## Ballistic precessional switching of an in-plane film

**Model and conventions.** A uniformly magnetised film lies in the $xy$ plane and is treated as one macrospin with unit vector $\mathbf m=\mathbf M/M_s$. Its demagnetising factor is 1 along the normal $z$ and 0 in the plane. A uniaxial anisotropy with constant $K_u>0$ has its easy axis along $x$, and $H_k$ is defined by $K_u=\tfrac12\mu_0M_sH_k$. A field $H\ge 0$ acts along $y$, the in-plane hard axis. Damping is set to zero. The pulse is rectangular: the field rises and falls in zero time. SI units are used, and

$$h=\frac{H}{H_k},\qquad q=\frac{M_s}{H_k},\qquad \varepsilon=\frac{1}{1+q}=\frac{H_k}{H_k+M_s}.$$

Hence $0<\varepsilon<1$. The energy density divided by $\mu_0M_sH_k$ is

$$e=\tfrac12 q\,m_z^2-\tfrac12 m_x^2-h\,m_y. \tag{1}$$

### Problem 1: The quasi-static field

The field is raised so slowly that $\mathbf m$ stays in the energy minimum. At what field does $\mathbf m$ reach the hard axis?

**Solution.** Insert $m_x^2=1-m_y^2-m_z^2$ into (1) and complete the square:

$$e=\tfrac12(1+q)m_z^2+\tfrac12(m_y-h)^2-\tfrac12(1+h^2). \tag{2}$$

For $h\le1$ both squares can vanish on the unit sphere, so the minima lie at $m_z=0$, $m_y=h$, $m_x=\pm\sqrt{1-h^2}$. The two minima merge on the hard axis at $h=1$. The quasi-static field is therefore $H=H_k$.

### Problem 2: The threshold for an abrupt field

The magnetisation rests at $\mathbf m=+\hat{\mathbf x}$ when the field is switched on abruptly. Which fields allow the orbit to cross the plane $m_x=0$?

**Solution.** Immediately after the field step $\mathbf m$ is still $+\hat{\mathbf x}$, so (1) gives $e=-\tfrac12$. Without damping and at constant field, $e$ is conserved. At a crossing, $m_x=0$ and

$$-\tfrac12=\tfrac12 q\,m_z^2-h\,m_y
\quad\Longrightarrow\quad h=\frac{1+q\,m_z^2}{2m_y},\qquad 0<m_y\le 1.$$

Since $1+q\,m_z^2\ge1$ and $m_y\le1$, a crossing requires $h\ge\tfrac12$. Equality demands $m_z=0$ and $m_y=1$, the point $+\hat{\mathbf y}$.

Near this point $m_y\simeq1-\tfrac12(m_x^2+m_z^2)$, and (1) becomes

$$e\simeq-h-\tfrac12(1-h)m_x^2+\tfrac12(q+h)m_z^2 .$$

For $h<1$ it is a saddle. The torque vanishes there, because the effective field is parallel to $\mathbf m$. An orbit that starts elsewhere cannot reach such a rest point in finite time. A crossing in finite time thus requires

$$\boxed{H>\tfrac12H_k}, \tag{3}$$

where the bound is half the quasi-static field. Problem 3 shows that this condition is also sufficient.

### Problem 3: The orbit and the right moment to switch off

Show that for $h>\tfrac12$ the orbit passes through $-\hat{\mathbf x}$, and express the time of arrival as an integral.

**Solution.** With $\gamma>0$ the equation of motion is

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\rm eff},\qquad
\mathbf H_{\rm eff}=(H_km_x,\;H,\;-M_sm_z).$$

Its components are

$$\begin{aligned}
\dot m_x&=\gamma\mu_0\,m_z(H+M_sm_y),\\
\dot m_y&=-\gamma\mu_0(H_k+M_s)\,m_xm_z,\\
\dot m_z&=-\gamma\mu_0\,m_x(H-H_km_y).
\end{aligned} \tag{4}$$

Setting $e=-\tfrac12$ in (2) gives the projection of the orbit on the $yz$ plane:

$$m_z^2=\varepsilon\,m_y(2h-m_y). \tag{5}$$

Hence $m_y\ge0$. At the start $\dot m_z=-\gamma\mu_0H<0$, so $m_z$ becomes negative. Since $m_y/2\le\tfrac12<h$, equation (5) allows $m_z=0$ only at $m_y=0$, that is, at $m_x=\pm1$. Until such a point is reached, $m_z<0$ and the first line of (4) makes $m_x$ fall steadily. The orbit contains no rest point, because $\dot m_z\neq0$ at $m_x=\pm1$ and $\dot m_x\ne0$ elsewhere. It therefore reaches $-\hat{\mathbf x}$ in finite time.

If the field is removed at that moment, $\mathbf m$ lies on the easy axis in zero field. The torque is zero, and the reversed magnetisation stays at rest.

For the time, write $y=m_y$. The unit length of $\mathbf m$ and (5) give

$$m_x^2=1-2\varepsilon h\,y-(1-\varepsilon)y^2 .$$

With

$$\omega_0=\gamma\mu_0\sqrt{H_k(H_k+M_s)},$$

the second line of (4) becomes

$$\dot y^2=\omega_0^2\,y(2h-y)\left[1-2\varepsilon h\,y-(1-\varepsilon)y^2\right]. \tag{6}$$

Linearising (4) about $+\hat{\mathbf x}$ at $H=0$ identifies $\omega_0$ as the angular frequency of small free oscillations.

During the first part of the motion $y$ rises from 0 to the value $y_1$ at which $m_x=0$. It then returns to 0 with $m_x<0$. The speed $|\dot y|$ depends on $y$ alone, so both parts take equal times:

$$T_p=2\int_0^{y_1}\frac{dy}{|\dot y|}. \tag{7}$$

If the field stayed on, $m_z$ would turn positive at $-\hat{\mathbf x}$, and the path back to $+\hat{\mathbf x}$ would take the same time again. The pulse duration $T_p$ is half the orbit period.

### Problem 4: The pulse duration in closed form

Reduce (7) to the complete elliptic integral

$$K(k^2)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}} .$$

**Solution.** The bracket in (6) factorises as $(1-\varepsilon)(y_1-y)(y+y_2)$, with

$$y_1=\frac{R-\varepsilon h}{1-\varepsilon},\qquad
y_2=\frac{R+\varepsilon h}{1-\varepsilon},\qquad
R=\sqrt{1-\varepsilon+\varepsilon^2h^2}.$$

Substitute

$$y=\frac{y_1y_2\,s}{y_1+y_2-y_1s},\qquad s=\sin^2\theta .$$

This maps $y=0$ to $s=0$ and $y=y_1$ to $s=1$. Each of the four factors acquires the same denominator, which cancels against that of $dy/ds$:

$$\frac{dy}{\sqrt{y(2h-y)(y_1-y)(y+y_2)}}
=\frac{ds}{\sqrt{2h(y_1+y_2)}\,\sqrt{s(1-s)(1-k^2s)}},$$

$$k^2=\frac{y_1(2h+y_2)}{2h(y_1+y_2)} .$$

Since $d\theta=ds/[2\sqrt{s(1-s)}]$, the integral over $y$ equals $K(k^2)\sqrt{2/[h(y_1+y_2)]}$. Using $R=(1-\varepsilon)(y_1+y_2)/2$ and $(1-\varepsilon)y_1y_2=1$, one obtains

$$\boxed{T_p=\frac{2}{\omega_0\sqrt{hR}}\,K(k^2),\qquad
k^2=\frac12+\frac{1-2\varepsilon h^2}{4hR}}\qquad (h>\tfrac12). \tag{8}$$

No expansion in $H_k/M_s$ has been made. In the limit $\varepsilon\to0$ at fixed $h$, $R\to1$ and $k^2\to(1+2h)/(4h)$.

### Problem 5: Divergence at threshold

Find the leading behaviour of $T_p$ for $h=\tfrac12+\delta$ as $\delta\to0^+$.

**Solution.** The definition of $k^2$ gives

$$1-k^2=\frac{(2h-y_1)\,y_2}{2h(y_1+y_2)} .$$

Let $u=1-\varepsilon/2$. At $y=1$ the bracket in (6) equals $-2\varepsilon\delta$, and its slope tends to $-(2-\varepsilon)$. Its zero therefore lies at $y_1\simeq1-\varepsilon\delta/u$, so that

$$2h-y_1\simeq2\delta+\frac{\varepsilon\delta}{u}=\frac{2\delta}{u}.$$

The remaining factor $y_2/[2h(y_1+y_2)]$ tends to $1/(2-\varepsilon)$. Thus $1-k^2\simeq\delta/u^2$.

For $k^2\to1$ the elliptic integral behaves as $K\simeq\ln(4/\sqrt{1-k^2})$, while $hR\to u/2$. Equation (8) then yields

$$T_p\simeq\frac{2}{\lambda}\ln\frac{4u}{\sqrt{h-\frac12}},\qquad
\lambda=\omega_0\sqrt{\frac u2}. \tag{9}$$

The rate $\lambda$ has a direct meaning. Linearising (4) about $+\hat{\mathbf y}$ gives $\ddot m_x=(\gamma\mu_0)^2(H+M_s)(H_k-H)\,m_x$, and at $H=H_k/2$ the coefficient equals $\lambda^2$. The logarithm is the time spent near the saddle, where deviations grow as $e^{\lambda t}$.

### Problem 6: A cobalt film under picosecond pulses

Model an in-plane Co film by the assumed parameters $M_s=$ 1.4 × 10⁶ A/m, $H_k=$ 1.6 × 10⁵ A/m and $g=$ 2, with $\gamma=g\mu_B/\hbar$. Find the switching threshold, the pulse durations for several fields, and the field that matches a pulse of 20 ps.

**Solution.** The model film has $\varepsilon=$ 0.103 and $\omega_0=$ 1.10 × 10¹¹ s⁻¹. By (3) the pulse field must exceed 8.00 × 10⁴ A/m, whereas quasi-static rotation to the hard axis takes 1.6 × 10⁵ A/m. Equation (8) gives the following durations.

| $H/H_k$ | $H$ (A/m) | $k^2$ | $T_p$ (ps) |
|---|---|---|---|
| 0.51 | 8.16 × 10⁴ | 0.989 | 95.1 |
| 0.75 | 1.20 × 10⁵ | 0.810 | 48.9 |
| 1 | 1.60 × 10⁵ | 0.709 | 38.7 |
| 2 | 3.20 × 10⁵ | 0.523 | 24.4 |

The durations in the table fall as the field rises. The first row lies close to threshold, and there the logarithmic form (9) gives 95.6 ps.

For the prescribed pulse, set $T_p=$ 20 ps in (8) and solve for $h$. The root is $h=$ 2.73, or $H=$ 4.37 × 10⁵ A/m. This exceeds $H_k$: although the threshold is $H_k/2$, completing the half orbit within this pulse requires a field above the quasi-static value.

The excess field $h-\tfrac12$ is varied on a logarithmic axis, and the pulse duration is plotted for the model film with $M_s=$ 1.4 × 10⁶ A/m, $H_k=$ 1.6 × 10⁵ A/m and $g=$ 2 held fixed. Towards the threshold the full result (8) merges with the straight line of the logarithmic form (9), while at higher fields it falls below that line. It reaches the prescribed 20 ps only to the right of the mark $H=H_k$.

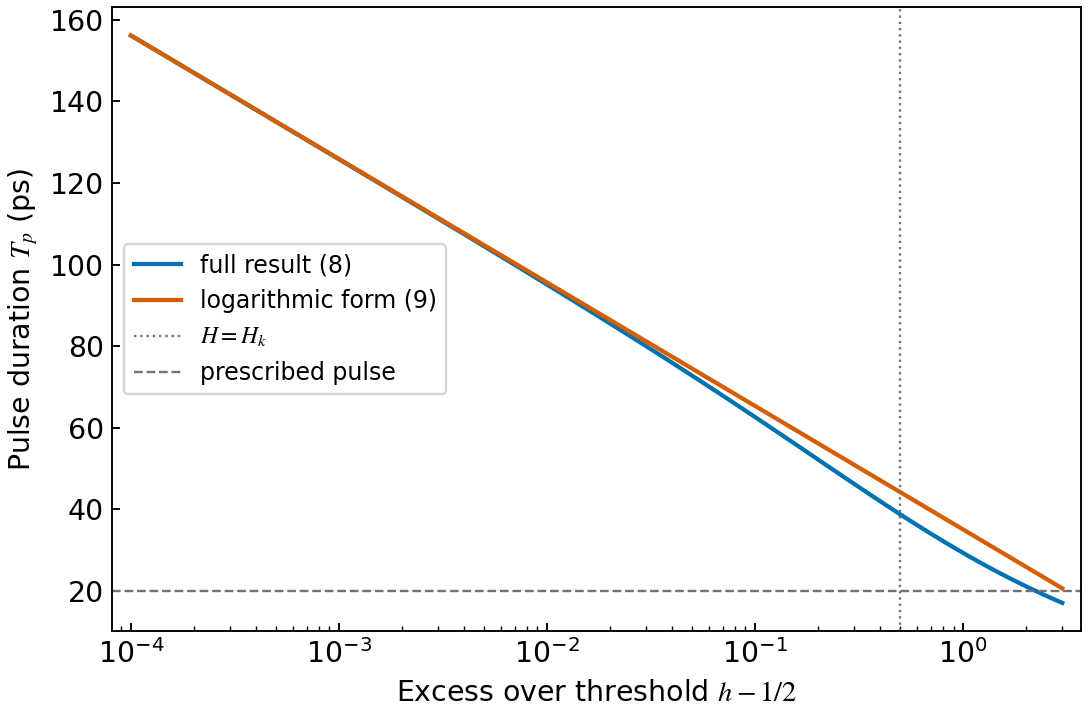

These numbers belong to the model film with the assumed parameters, a rectangular pulse and zero damping. Under these premises, a field above $H_k/2$ applied for the time (8) leaves the magnetisation at rest in the reversed direction.